# Appendix: Coulomb phase shifts from the so(3,1) algebra

## 1. Premises and conventions

Two distinguishable, spinless point particles with charges $Z_1e$ and $Z_2e$ and reduced mass $\mu$ move nonrelativistically. Their sole interaction is the unscreened Coulomb potential. With relative position $\mathbf x$, distance $r=|\mathbf x|$, direction $\mathbf n=\mathbf x/r$ and momentum $\mathbf p=-i\hbar\nabla$, the Hamiltonian of the relative motion is

$$H=\frac{\mathbf p^2}{2\mu}+\frac{\kappa}{r},\qquad \kappa=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},\tag{A1}$$

so that $\kappa>0$ means repulsion. Stationary states carry the time factor $\mathrm e^{-iEt/\hbar}$, and their wave functions are required to stay finite at $r=0$. For $E>0$ the wave number $k>0$, the relative speed $v$ at infinity and the Sommerfeld parameter $\eta$ are defined by

$$E=\frac{\hbar^2k^2}{2\mu},\qquad v=\frac{\hbar k}{\mu},\qquad \eta=\frac{\kappa}{\hbar v}=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0\hbar v}.\tag{A2}$$

The angular momentum is $\mathbf L=\mathbf x\times\mathbf p$, and the Runge–Lenz vector is taken in the symmetrised form

$$\mathbf A=\frac{1}{2\mu}\left(\mathbf p\times\mathbf L-\mathbf L\times\mathbf p\right)+\kappa\,\mathbf n.\tag{A3}$$

To remove the constants we put

$$\mathbf J=\frac{\mathbf L}{\hbar},\qquad \mathbf M=\frac{\mu\mathbf A}{\hbar^2},\qquad g=\frac{\mu\kappa}{\hbar^2},\qquad h=\frac{2\mu H}{\hbar^2}=-\nabla^2+\frac{2g}{r}.\tag{A4}$$

At positive energy $h$ has the eigenvalue $k^2$, and $g=k\eta$. The letters $a,b,c$ denote Cartesian indices, summed when repeated. Operator identities are meant on functions that are smooth for $r>0$ and contain finitely many spherical harmonics $Y_{lm}$. The functions with $\mathbf J^2=l(l+1)$ are called sector $l$.

## 2. The Runge–Lenz vector on partial waves

A vector operator $\mathbf V$ obeys $[J_a,V_b]=i\epsilon_{abc}V_c$. It follows that

$$[\mathbf J^2,V_b]=i\epsilon_{abc}\left(J_aV_c+V_cJ_a\right)=i\left(\mathbf V\times\mathbf J-\mathbf J\times\mathbf V\right)_b .$$

For $\mathbf V=-i\nabla$ this turns the definition (A3) into

$$\mathbf M=g\,\mathbf n-\tfrac12\,[\mathbf J^2,\nabla].\tag{A5}$$

Since $\mathbf n$ and $\nabla$ are vector operators and $\mathbf J^2$ commutes with $\mathbf J$, the operator $\mathbf M$ is a vector operator too.

Write each wave function as $\psi=u/r$, and from now on let all operators act on $u$. The Laplacian then reads $\partial_r^2-\mathbf J^2/r^2$, and in sector $l$ the operator $h$ becomes

$$h_l=-\partial_r^2+\frac{l(l+1)}{r^2}+\frac{2g}{r}.\tag{A6}$$

The angular operators $\mathbf n$ and $\mathbf J$ commute with $r$ and $\partial_r$. The identity $\nabla=\tfrac12[\nabla^2,\mathbf x]$, with $\mathbf x=r\mathbf n$ and $[\partial_r^2,r]=2\partial_r$, therefore gives

$$\nabla=\mathbf n\,\partial_r-\frac{1}{2r}\,[\mathbf J^2,\mathbf n].\tag{A7}$$

The vector $\mathbf n$ has odd parity. By the Wigner–Eckart theorem and the parity rule it changes $l$ by one unit, and so splits as $\mathbf n=\mathbf n^++\mathbf n^-$. Here $\mathbf n^+$ raises $l$, its adjoint $\mathbf n^-$ lowers $l$, and $\mathbf n^-$ annihilates sector $0$. The differences of the eigenvalues of $\mathbf J^2$ give, on sector $l$,

$$[\mathbf J^2,\mathbf n^+]=2(l+1)\,\mathbf n^+,\qquad [\mathbf J^2,\mathbf n^-]=-2l\,\mathbf n^-.$$

Equation (A7) becomes

$$\nabla=\mathbf n^+\left(\partial_r-\frac{l+1}{r}\right)+\mathbf n^-\left(\partial_r+\frac{l}{r}\right).\tag{A8}$$

In (A5), the operation $-\tfrac12[\mathbf J^2,\,\cdot\,]$ multiplies the raising part of (A8) by $-(l+1)$ and the lowering part by $l$. On sector $l$ we obtain

$$\mathbf M=\mathbf n^+D^+_{l+1}+\mathbf n^-D^-_l,\qquad D_j^\pm=\mp j\,\partial_r+\frac{j^2}{r}+g.\tag{A9}$$

The Runge–Lenz vector thus acts on a radial function through first-order differential operators that connect neighbouring partial waves.

Their products follow from one line of algebra. With $W=j^2/r+g$ and $W'=-j^2/r^2$,

$$D_j^\mp D_j^\pm=-j^2\partial_r^2\pm jW'+W^2=j^2\left(-\partial_r^2+\frac{j(j\mp1)}{r^2}+\frac{2g}{r}\right)+g^2 .$$

Comparison with (A6) gives

$$D_j^-D_j^+=j^2h_{j-1}+g^2,\qquad D_j^+D_j^-=j^2h_j+g^2.\tag{A10}$$

Now evaluate each of the triple products $D_j^+D_j^-D_j^+$ and $D_j^-D_j^+D_j^-$ in its two groupings. The terms in $g^2$ cancel, and for $j\ge1$ division by $j^2$ leaves

$$h_jD_j^+=D_j^+h_{j-1},\qquad h_{j-1}D_j^-=D_j^-h_j.\tag{A11}$$

On sector $l$ these relations give

$$h\mathbf M=\mathbf n^+h_{l+1}D^+_{l+1}+\mathbf n^-h_{l-1}D_l^-=\left(\mathbf n^+D^+_{l+1}+\mathbf n^-D_l^-\right)h_l=\mathbf Mh .$$

Hence $[h,\mathbf M]=0$: the Runge–Lenz vector is conserved.

## 3. Commutators and invariants

Apply (A9) twice and use (A10). On sector $l$,

$$\begin{aligned}M_aM_b={}&n_a^+n_b^+\,D^+_{l+2}D^+_{l+1}+n_a^-n_b^-\,D^-_{l-1}D^-_l\\&+P_{ab}\left[(l+1)^2h_l+g^2\right]+Q_{ab}\left[l^2h_l+g^2\right],\end{aligned}\tag{A12}$$

where $P_{ab}=n_a^-n_b^+$ and $Q_{ab}=n_a^+n_b^-$ preserve $l$. The antisymmetric part and the trace of these angular operators can be read off from known operators. For this we need the part of $x_a\partial_b$ that preserves $l$, which by (A8) is

$$\left(x_a\partial_b\right)_{l\to l}=P_{ab}\left(r\partial_r-l-1\right)+Q_{ab}\left(r\partial_r+l\right).\tag{A13}$$

**Antisymmetric part.** The components of $\mathbf n$ commute. The parts of $[n_a,n_b]$ that change $l$ by $+2$, $-2$ and $0$ must vanish separately. Thus $n_a^+n_b^+$ and $n_a^-n_b^-$ are symmetric in $a$ and $b$, and

$$T_{ab}\equiv P_{ab}-P_{ba}=-\left(Q_{ab}-Q_{ba}\right).$$

In the antisymmetric part of (A12) the first line drops out and the terms in $g^2$ cancel, leaving

$$[M_a,M_b]=\left[(l+1)^2-l^2\right]T_{ab}\,h_l=(2l+1)\,T_{ab}\,h_l .$$

The definition of $\mathbf J$ gives $x_a\partial_b-x_b\partial_a=i\epsilon_{abc}J_c$, whereas the antisymmetric part of (A13) is $-(2l+1)T_{ab}$. Therefore $(2l+1)T_{ab}=-i\epsilon_{abc}J_c$, and in every sector

$$[M_a,M_b]=-i\epsilon_{abc}J_c\,h.\tag{A14}$$

**Trace.** Splitting $\mathbf n\cdot\mathbf n=1$ in the same way gives $\mathbf n^+\cdot\mathbf n^+=\mathbf n^-\cdot\mathbf n^-=0$ and $P+Q=1$, where $P=P_{aa}$ and $Q=Q_{aa}$. The operator $\mathbf x\cdot\nabla$ acts on $\psi$ as $r\partial_r$, and hence on $u=r\psi$ as $r\partial_r-1$. The trace of (A13) then requires $(l+1)P-lQ=1$. The two linear equations have the solution

$$P=\frac{l+1}{2l+1},\qquad Q=\frac{l}{2l+1}.$$

Insert this in the trace of (A12) and use $(l+1)^3+l^3=(2l+1)(l^2+l+1)$. The result is

$$\mathbf M^2=g^2+\left(\mathbf J^2+1\right)h.\tag{A15}$$

Finally, $\mathbf J\cdot\mathbf n=0$, because $\mathbf L$ is a vector product with $\mathbf x$. Since $\mathbf J$ preserves $l$, the products $\mathbf J\cdot\mathbf n^+$ and $\mathbf J\cdot\mathbf n^-$ vanish separately, and (A9) gives

$$\mathbf J\cdot\mathbf M=0.\tag{A16}$$

## 4. The algebra at fixed energy

The radial equation

$$h_lu=\frac{2\mu E}{\hbar^2}\,u\tag{A17}$$

has a regular singular point at $r=0$, with indices $l+1$ and $-l$. By the Frobenius theorem it has a solution $r^{l+1}[1+O(r)]$, given by a convergent power series, and each solution independent of this one behaves as $r^{-l}$. The latter makes $\psi=u/r$ unbounded, also for $l=0$, and is excluded by the premise of Section 1. The admissible solutions are thus those that vanish at the origin. We call them regular; for given $l$ and $E$ they form a one-dimensional space.

Let $u$ be regular in sector $l$. By (A11), $D^+_{l+1}u$ solves the radial equation of sector $l+1$ at the same energy. Its terms of order $r^l$ cancel, since

$$\left[-(l+1)\,\partial_r+\frac{(l+1)^2}{r}\right]r^{l+1}=0 .$$

It therefore vanishes at the origin and is regular. For $l\ge1$ the function $D^-_lu$ solves the equation of sector $l-1$ and is of order $r^l$, so it is regular as well. Consequently $\mathbf J$ and $\mathbf M$ map the space $\mathcal V_E$ of finite sums of regular partial waves of energy $E$ into itself. On this space $h$ is a number.

For $E>0$ define the scaled Runge–Lenz vector

$$\mathbf K=\frac{\mathbf M}{k}=\frac{\mathbf A}{\hbar v}.$$

The vector property of $\mathbf M$ and (A14) with $h=k^2$ give, on $\mathcal V_E$,

$$[J_a,J_b]=i\epsilon_{abc}J_c,\qquad [J_a,K_b]=i\epsilon_{abc}K_c,\qquad [K_a,K_b]=-i\epsilon_{abc}J_c.\tag{A18}$$

These are the commutation relations of the Lorentz algebra so(3,1), with $\mathbf J$ generating the rotations and $\mathbf K$ the boosts. By (A15) and (A16) its two Casimir operators have the values

$$\mathbf K^2-\mathbf J^2=1+\eta^2,\qquad \mathbf J\cdot\mathbf K=0.\tag{A19}$$

In terms of $\mathbf M=k\mathbf K$ the last relation of (A18) reads $[M_a,M_b]=-ik^2\epsilon_{abc}J_c$, while the other two keep their form. The limit $k\to0$ at fixed $\mathbf M$ is an İnönü–Wigner contraction. It leads to the relations that (A14) and (A15) give directly at $E=0$:

$$[J_a,M_b]=i\epsilon_{abc}M_c,\qquad [M_a,M_b]=0,\qquad \mathbf M^2=g^2.\tag{A20}$$

Together with the commutators of $\mathbf J$, these define the Euclidean algebra e(3), in which $\mathbf M$ generates the translations.

## 5. Asymptotic states and the definition of $S_l$

Let $E>0$, and introduce

$$\theta(r)=kr-\eta\ln(2kr),\qquad w=\mathrm e^{i\theta}.\tag{A21}$$

The factor $2k$ inside the logarithm is a convention. From $\theta'=k-\eta/r$ and $\theta''=\eta/r^2$ we have

$$w''=\left(i\theta''-\theta'^2\right)w=\left(-k^2+\frac{2k\eta}{r}+\frac{i\eta-\eta^2}{r^2}\right)w .$$

Because $g=k\eta$, the logarithm cancels the term in $1/r$ of the radial equation:

$$\left(h_l-k^2\right)w=\frac{C}{r^2}\,w,\qquad C=l(l+1)+\eta^2-i\eta.\tag{A22}$$

To show that this remainder leaves the asymptotic form unchanged, take $r$ beyond any zero of $\theta'$ and vary the constants. With a bar for complex conjugation, define $\alpha(r)$ and $\beta(r)$ by

$$u=\alpha w+\beta\bar w,\qquad u'=i\theta'\left(\alpha w-\beta\bar w\right).$$

The radial equation is then equivalent to

$$\alpha'w=-\beta'\bar w=\frac{C\alpha w+\bar C\beta\bar w}{2i\theta'r^2}.$$

The coefficients of this linear system are of order $r^{-2}$ and so are absolutely integrable out to infinity. By Grönwall's inequality $\alpha$ and $\beta$ are bounded. Their derivatives are then of order $r^{-2}$, and they approach limits with errors of order $1/r$. The same inequality, applied inwards, shows that the two limits cannot both vanish unless $u$ vanishes identically.

The regular solution can be chosen real, since (A17) has real coefficients. In that case $\beta=\bar\alpha$, so the two limits have equal, nonzero modulus. Define the outgoing and incoming waves

$$\varphi_l^\pm=\exp\left[\pm i\left(\theta-\frac{l\pi}{2}\right)\right].$$

We may then normalise the regular solution $u_l$ by its incoming part:

$$u_l\simeq\frac{1}{2i}\left(S_l\,\varphi_l^+-\varphi_l^-\right),\qquad u_l'\simeq\frac{k}{2}\left(S_l\,\varphi_l^++\varphi_l^-\right).\tag{A23}$$

The sign $\simeq$ means equality up to terms of order $1/r$ as $r\to\infty$ at fixed $k$ and $l$. Equation (A23) defines the partial-wave scattering matrix $S_l$. The equality of the moduli gives $|S_l|=1$, so we can write $S_l=\mathrm e^{2i\sigma_l}$ with a real phase shift $\sigma_l$, and

$$u_l\simeq\mathrm e^{i\sigma_l}\sin\left(\theta-\frac{l\pi}{2}+\sigma_l\right).$$

## 6. The recursion for $S_l$

Since (A23) controls both $u_l$ and its derivative, the first-order operator $D^+_{l+1}$ may be applied to the asymptotic form term by term. At large $r$ the derivative acts on $\varphi_l^\pm$ as $\pm ik$, the term $(l+1)^2/r$ is of order $1/r$, and the constant $g=k\eta$ survives. Thus

$$D^+_{l+1}\varphi_l^\pm\simeq k\left[\mp i(l+1)+\eta\right]\varphi_l^\pm=\mp ik\left(l+1\pm i\eta\right)\varphi_l^\pm .$$

The factor $\mp i$ is absorbed by $\varphi_{l+1}^\pm=\mp i\varphi_l^\pm$, which gives

$$D^+_{l+1}\varphi_l^\pm\simeq k\left(l+1\pm i\eta\right)\varphi_{l+1}^\pm.\tag{A24}$$

The raising part of $\mathbf K$ therefore multiplies an outgoing amplitude by $l+1+i\eta$ and an incoming amplitude by $l+1-i\eta$. Applied to (A23), it yields

$$D^+_{l+1}u_l\simeq\frac{k}{2i}\left[(l+1+i\eta)\,S_l\,\varphi^+_{l+1}-(l+1-i\eta)\,\varphi^-_{l+1}\right].\tag{A25}$$

By Section 4 the left side is a regular solution in sector $l+1$, and hence a constant multiple of $u_{l+1}$. The incoming waves fix the constant:

$$D^+_{l+1}u_l=k\,(l+1-i\eta)\,u_{l+1}.\tag{A26}$$

The outgoing waves must then agree as well, which requires $(l+1+i\eta)S_l=(l+1-i\eta)S_{l+1}$. As $\eta$ is real, neither factor vanishes, and

$$\boxed{\;\frac{S_{l+1}}{S_l}=\frac{l+1+i\eta}{l+1-i\eta}\;}\tag{A27}$$

Iteration from $l=0$, together with $\Gamma(z+1)=z\Gamma(z)$, gives

$$S_l=S_0\prod_{j=1}^{l}\frac{j+i\eta}{j-i\eta}=S_0\,\frac{\Gamma(1-i\eta)}{\Gamma(1+i\eta)}\,\frac{\Gamma(l+1+i\eta)}{\Gamma(l+1-i\eta)}.$$

The first two factors on the right are independent of $l$. Both have unit modulus, the second because $\Gamma(\bar z)=\overline{\Gamma(z)}$. Hence

$$\boxed{\;S_l=\mathrm e^{i\chi}\,\frac{\Gamma(l+1+i\eta)}{\Gamma(l+1-i\eta)}\;}\tag{A28}$$

with a real phase $\chi$ that is common to all partial waves and may depend on the energy. Under the premises of Section 1, equations (A27) and (A28) hold for every integer $l\ge0$, every $E>0$ and either sign of $\kappa$.

## 7. The common phase

The recursion cannot determine $\chi$. Suppose that $\ln(2kr)$ in (A21) is replaced by $\ln(2\lambda kr)$ with a constant $\lambda>0$. The waves $\varphi_l^\pm$ acquire the factors $\lambda^{\mp i\eta}$. After the incoming part has been normalised again as in (A23), each $S_l$ is multiplied by $\lambda^{2i\eta}$, while (A24) and (A27) are unchanged. The phase $\chi$ thus belongs to the convention for the logarithm. For the convention (A21) it can be found from a single partial wave.

Take $l=0$ and put $\rho=kr$, so that the radial equation is $U''+(1-2\eta/\rho)U=0$. Consider

$$U(\rho)=\rho\int_0^1\mathrm e^{i\rho(1-2t)}\,G(t)\,dt,\qquad G(t)=t^{i\eta}(1-t)^{-i\eta}.\tag{A29}$$

Since $|G|=1$ on the interval, $U$ vanishes at $\rho=0$ and may be differentiated under the integral sign. Using $t(1-t)G'=i\eta G$, we find

$$\begin{aligned}U''+\left(1-\frac{2\eta}{\rho}\right)U&=\int_0^1\left[2i(1-2t)+4\rho\,t(1-t)-2\eta\right]\mathrm e^{i\rho(1-2t)}G\,dt\\&=\int_0^1\frac{d}{dt}\left[2i\,t(1-t)\,\mathrm e^{i\rho(1-2t)}G\right]dt=0 .\end{aligned}$$

So $U$ is a regular solution.

With principal branches, $G$ is analytic and bounded in the half-strip $0<\operatorname{Re}t<1$, $\operatorname{Im}t<0$, where $\mathrm e^{-2i\rho t}$ decays downwards. By Cauchy's theorem the path can be replaced by the two edges $t=-iy$ and $t=1-iy$, with $y$ from $0$ to $\infty$:

$$\begin{aligned}U={}&-i\rho\,\mathrm e^{i\rho}\int_0^\infty\mathrm e^{-2\rho y}(-iy)^{i\eta}(1+iy)^{-i\eta}\,dy\\&+i\rho\,\mathrm e^{-i\rho}\int_0^\infty\mathrm e^{-2\rho y}(iy)^{-i\eta}(1-iy)^{i\eta}\,dy .\end{aligned}$$

Here $(\mp iy)^{\pm i\eta}=\mathrm e^{\pi\eta/2}y^{\pm i\eta}$. The factors $(1\pm iy)^{\mp i\eta}$ equal $1+O(y)$, and replacing them by $1$ changes $U$ by terms of order $1/\rho$. Euler's integral

$$\int_0^\infty\mathrm e^{-2\rho y}\,y^{\pm i\eta}\,dy=\Gamma(1\pm i\eta)\,(2\rho)^{-1\mp i\eta}$$

then gives

$$U\simeq\frac{\mathrm e^{\pi\eta/2}}{2i}\left[\Gamma(1+i\eta)\,\mathrm e^{i\theta}-\Gamma(1-i\eta)\,\mathrm e^{-i\theta}\right].\tag{A30}$$

Comparison with (A23) shows that $S_0=\Gamma(1+i\eta)/\Gamma(1-i\eta)$. In the convention (A21) we therefore have $\mathrm e^{i\chi}=1$.

The relation $S_l=\mathrm e^{2i\sigma_l}$ fixes $\sigma_l$ modulo $\pi$. We choose the branch that is continuous in $\eta$ and vanishes at $\eta=0$. Then

$$\sigma_l=\operatorname{Im}\ln\Gamma(l+1+i\eta),\qquad \sigma_{l+1}-\sigma_l=\arctan\frac{\eta}{l+1}.\tag{A31}$$

Reversing the sign of the interaction at fixed speed reverses the sign of every $\sigma_l$.

## 8. The representation and its low-energy limit

The same relations determine the matrices of the boosts. Apply $D^-_{l+1}$ to (A26). By (A10) the left side becomes $k^2[(l+1)^2+\eta^2]\,u_l$, so that

$$D^-_{l+1}u_{l+1}=k\,(l+1+i\eta)\,u_l.\tag{A32}$$

Take as a basis of $\mathcal V_E$ the states $|lm\rangle$ with reduced wave functions $\mathrm e^{-i\sigma_l}u_lY_{lm}$. By (A31),

$$l+1\pm i\eta=\sqrt{(l+1)^2+\eta^2}\;\mathrm e^{\pm i(\sigma_{l+1}-\sigma_l)},$$

and the phases in (A26) and (A32) cancel against those of the basis. Equation (A9) becomes

$$\mathbf K\,|lm\rangle=\left[\sqrt{(l+1)^2+\eta^2}\;\mathbf n^++\sqrt{l^2+\eta^2}\;\mathbf n^-\right]|lm\rangle,\tag{A33}$$

where $\mathbf n^\pm$ now act on the labels $l,m$ with the matrix elements they have between spherical harmonics. The step from $l$ to $l+1$ and the step back carry the same real factor. The matrices of $\mathbf K$ are therefore Hermitian in the scalar product that makes the $|lm\rangle$ orthonormal. Like the Casimir values (A19), they depend on $\eta$ through $\eta^2$. The sign of the interaction enters the scattering matrix through the asymptotic action (A24).

Now let $k\to0$ at fixed $l$ and fixed $g\ne0$, so that $|\eta|\to\infty$. The factors in $\mathbf M=k\mathbf K$ have the form $\sqrt{k^2j^2+g^2}$ and tend to $|g|$. The matrix elements of $\mathbf M$ thus tend to those of $|g|\,\mathbf n$, whose components commute and whose square is $g^2$. This realises the contracted algebra (A20) on functions on the unit sphere. In the same limit (A27) gives

$$\frac{S_{l+1}}{S_l}\to-1,\qquad \frac{S_l}{S_0}\to(-1)^l.\tag{A34}$$

On any fixed finite set of partial waves, the scattering matrix divided by $S_0$ therefore tends to the parity operator, which reverses the direction $\mathbf n$.

## 9. Numerical illustration: a positron repelled by a proton

Treat the positron and the proton as point charges under the premises of Section 1, with $Z_1=Z_2=1$ and masses $m_e$ and $m_p$. The reduced mass $\mu=m_em_p/(m_e+m_p)$ is 0.99946 $m_e$, and the length $1/g$ is 0.0529 nm. At a centre-of-mass energy of 1 eV, equation (A2) gives a relative speed of 593 km/s, a wave number of 5.12 nm$^{-1}$ and a Sommerfeld parameter $\eta$ of 3.688. The Casimir operator $\mathbf K^2-\mathbf J^2$ has the value 14.60.

In the convention (A21), one evaluation of the gamma function gives the s-wave phase shift $\sigma_0$ as 1.887 rad. Each further row of the table follows from the preceding one by the step in (A31), and $S_l=\mathrm e^{2i\sigma_l}$.

| $l$ | $\sigma_l$ (rad) | $\sigma_{l+1}-\sigma_l$ (rad) | $\operatorname{Re}S_l$ | $\operatorname{Im}S_l$ |
|---|---|---|---|---|
| 0 | 1.887 | 1.306 | -0.806 | -0.592 |
| 1 | 3.193 | 1.074 | 0.995 | 0.103 |
| 2 | 4.267 | 0.888 | -0.629 | 0.777 |
| 3 | 5.155 | 0.745 | -0.633 | -0.774 |
| 4 | 5.900 | 0.635 | 0.720 | -0.694 |

All steps are positive, because the interaction is repulsive, and they decrease with $l$. By (A27),

$$\operatorname{Re}\frac{S_{l+1}}{S_l}=\frac{(l+1)^2-\eta^2}{(l+1)^2+\eta^2},$$

which is -0.863 for $l=0$ and 0.295 for $l=4$. Since $\eta$ lies between 3 and 4 at this energy, the ratio $S_{l+1}/S_l$ is closer to the zero-energy limit $-1$ of (A34) for $l=0,1,2$, and closer to the free-particle value $+1$ for $l\ge3$.

The real part of $S_{l+1}/S_l$ is plotted against the centre-of-mass energy for the positron and the proton, with $l=0$ to $4$ and a vertical line at the 1 eV of the table. Each curve rises from the zero-energy limit $-1$ towards the free-particle value $+1$ and passes through zero where $\eta=l+1$, that is, at $E=\mu\kappa^2/[2\hbar^2(l+1)^2]$. This crossover lies at 13.6 eV for $l=0$ and at 0.544 eV for $l=4$, so the higher the partial wave, the lower the energy needed to approach the limit (A34).

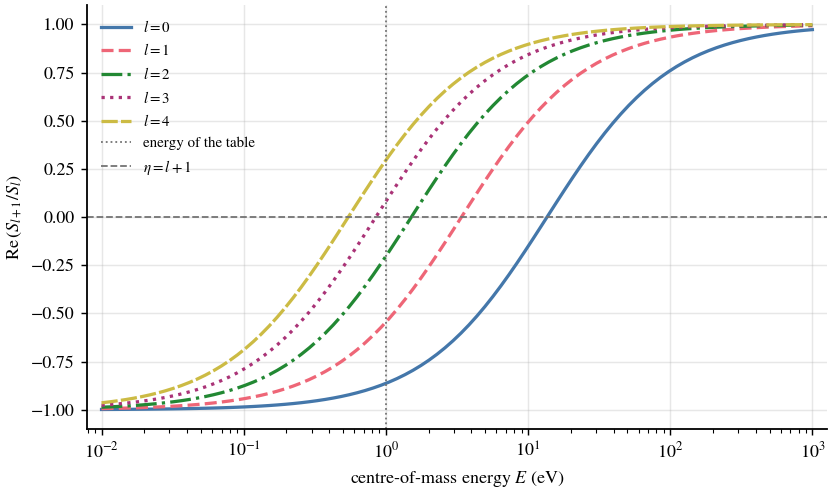

